## Inferring a weakly guiding core from two mode sizes

**Problem.** A circular doped-silica core of uniform index $n_1$ lies in unbounded, uniform silica of index $n_2<n_1$. A slow taper reduces its radius from $b$ to $sb$, with $s=$ 0.8, and leaves both indices unchanged. Each section carries its local fundamental mode at 1550 nm. The cladding field follows $K_0(r/\ell)$. Fits give

| Section | $\ell$ (µm) |
|---|---|
| untapered | $\ell_1=$ 13.7 |
| tapered | $\ell_2=$ 54.1 |

These data are made for the exercise and rounded. Their errors are independent, with relative standard uncertainty $\sigma=$ 2 % each. Find $b$ and $\delta=n_1^2-n_2^2$ in the scalar limit.

**Weak guiding.** Let $k_0=2\pi/\lambda$, $U=k_0^2(n^2-n_2^2)\ge0$, $S=\int U\,dA>0$ and $\kappa^2=k_0^2(n_{\rm eff}^2-n_2^2)$, so that $\ell=1/\kappa$. The scalar equation is $\nabla^2\psi+(U-\kappa^2)\psi=0$.

For any core inside a circle of radius $a$, take a trial field equal to 1 for $r<a$, to $\ln(R/r)/\ln(R/a)$ for $a<r<R$, and to 0 beyond. Then

$$\int(U\psi^2-|\nabla\psi|^2)\,dA=S-\frac{2\pi}{\ln(R/a)},$$

which is positive for large enough $R$. By the variational principle a guided mode exists, without cutoff.

The mode obeys

$$\psi(\mathbf r)=\frac1{2\pi}\int K_0(\kappa|\mathbf r-\mathbf r'|)\,U\psi\,dA'.$$

Let $U\to0$ at fixed profile shape. Since $\kappa^2<\max U$, also $\kappa a\to0$, and in the core $K_0=-\ln(\kappa a)+O(1)$, apart from an integrable logarithm at $\mathbf r=\mathbf r'$. Thus $\psi$ varies across the core by a relative amount $O(S)$, and $1=-(S/2\pi)\ln(\kappa a)+O(S)$, or

$$\ln(\kappa^2a^2)=-\frac{4\pi}{S}+O(1).$$

**Constant for the circular core.** With core radius $a$, $w=\kappa a$, $V^2=k_0^2a^2\delta$ and $u^2=V^2-w^2$, continuity of $\psi$ and its slope gives

$$\frac{J_0(u)}{uJ_1(u)}=\frac{K_0(w)}{wK_1(w)}.$$

For small arguments the left side is $2/u^2-1/4+O(u^2)$ and the right side tends to $-\ln(w/2)-\gamma$, where $\gamma$ is Euler's constant. As $w$ is exponentially small in $1/V^2$,

$$w\simeq B\,e^{-2/V^2},\qquad B=2e^{1/4-\gamma}.$$

**Inversion.** Put $x=1/s^2$ and $q=2/(k_0^2b^2\delta)$. The two sections give $\ell_1=(b/B)e^{q}$ and $\ell_2/s=(b/B)e^{qx}$, hence

$$q=\frac{\ln[\ell_2/(s\ell_1)]}{x-1},\qquad b=B\ell_1e^{-q},\qquad \delta=\frac{2}{qk_0^2b^2}.$$

The data yield $q=$ 2.84, $b=$ 1.16 µm and $\delta=$ 0.0321.

**Errors.** For small relative errors $\varepsilon_i=d\ell_i/\ell_i$,

$$\frac{db}{b}=\frac{x\varepsilon_1-\varepsilon_2}{x-1},\qquad
\frac{d\delta}{\delta}=\frac{(1/q-2x)\varepsilon_1+(2-1/q)\varepsilon_2}{x-1}.$$

Adding independent contributions in quadrature gives relative standard uncertainties of 6.6 % in $b$ and 11 % in $\delta$. The product $\pi b^2\delta=2\pi/(qk_0^2)$ is 0.135 µm², with the smaller uncertainty $\sqrt2\,\sigma/[q(x-1)]=$ 1.8 %.

How do the two mode sizes together fix the core, and why is $\pi b^2\delta$ known better than $b$? For each measured $\ell_i$, with $\lambda=$ 1550 nm and $s=$ 0.8, the curve shows the product that the weak-guiding formula requires at a trial untapered radius $b$. The curves cross at $b=$ 1.16 µm, and along either one the product changes proportionally much less than $b$.

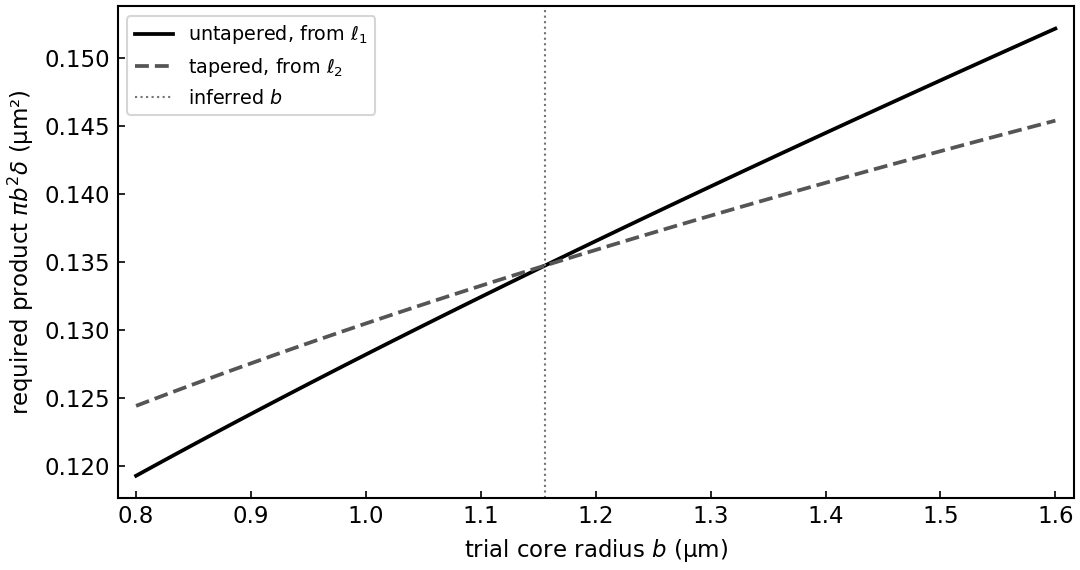

**Truncation.** With the inferred parameters, the full Bessel equation gives $\ell_1=$ 13.5 µm and $\ell_2=$ 53.8 µm. To correct for this, set $\varepsilon_i$ to the logarithm of datum over full-equation value. To first order, $b$ changes by 2.9 % and $\delta$ by −5.3 %, both smaller in magnitude than the respective standard uncertainties.